Suppose you want a boron beam to knock silicon atoms loose with at least 250 eV as often as possible, but never with more than 1000 eV. Rutherford scattering gives a rule for the beam energy. For bare nuclei, the cross section $\pi b^2$ for transferring at least $T$ is proportional to $(x-1)/x^2$, where $x=T_\text{max}/T$ and $T_\text{max}$ is the head-on transfer, 0.81 of the ion energy $E$ for this pair. The maximum lies at $x=2$: choose the energy at which a head-on hit delivers twice what you need. At these energies, however, electrons screen the nuclei. The figure shows classical elastic collisions for a screened (ZBL) potential and for the $C/r^2$ repulsion matched to it in value and slope at 23 pm.

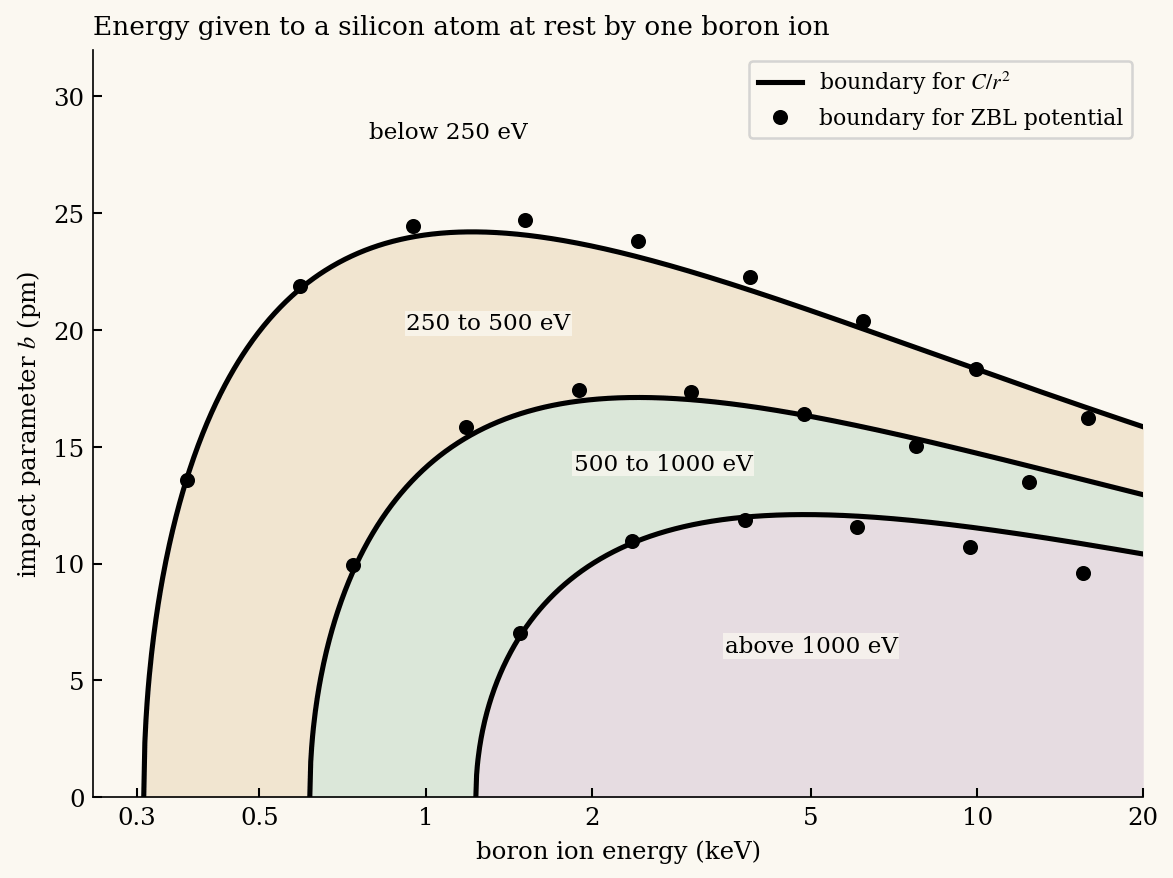

**What carries over.** Each boundary still starts at the energy where a head-on hit just delivers $T$, since that depends only on the masses. Each still rises to a summit and falls, because a faster ion has more energy to give but is deflected less.

**What changes is where the summit sits.** For 250 eV, Rutherford's rule gives $2\times250/0.81\approx620$ eV. Go up from there to the top edge of the orange band: you meet it at about 22 pm, still on the climb. Compare the squares of this height and the summit's, and the rule turns out to cost about a sixth of the available cross section.

Now drop a vertical line from that summit to the energy axis. It lands almost at the foot of the purple region, where 1000 eV transfers first become possible. So for $C/r^2$ the best head-on hit delivers nearly four times the required energy, not twice. The other two solid curves repeat the pattern, because this potential has no length scale of its own.

**The penalty for overshooting changes too.** In weak deflections, $T\propto 1/(Eb^2)$ for Coulomb repulsion but $1/(Eb^4)$ for $C/r^2$. To hold $T$ fixed as $E$ grows, $b$ must shrink as $E^{-1/2}$ in the first case and only as $E^{-1/4}$ in the second. At 10 keV the orange band's top edge still gives more than half of its best cross section; the Rutherford expression would leave 12 %.

**The setting.** Place the beam just to the left of the purple foot. That satisfies the 1000 eV ceiling and gives up almost nothing in 250 eV events. The ZBL dots support the choice: the two on either side of this energy are nearly level, so the optimum is broad. The ceiling is the sharp constraint, and any margin for energy spread should be taken on the low side.

This setting optimizes a single collision with an atom at rest. The yield of a whole implant also depends on how the ion slows down and on the collisions that follow.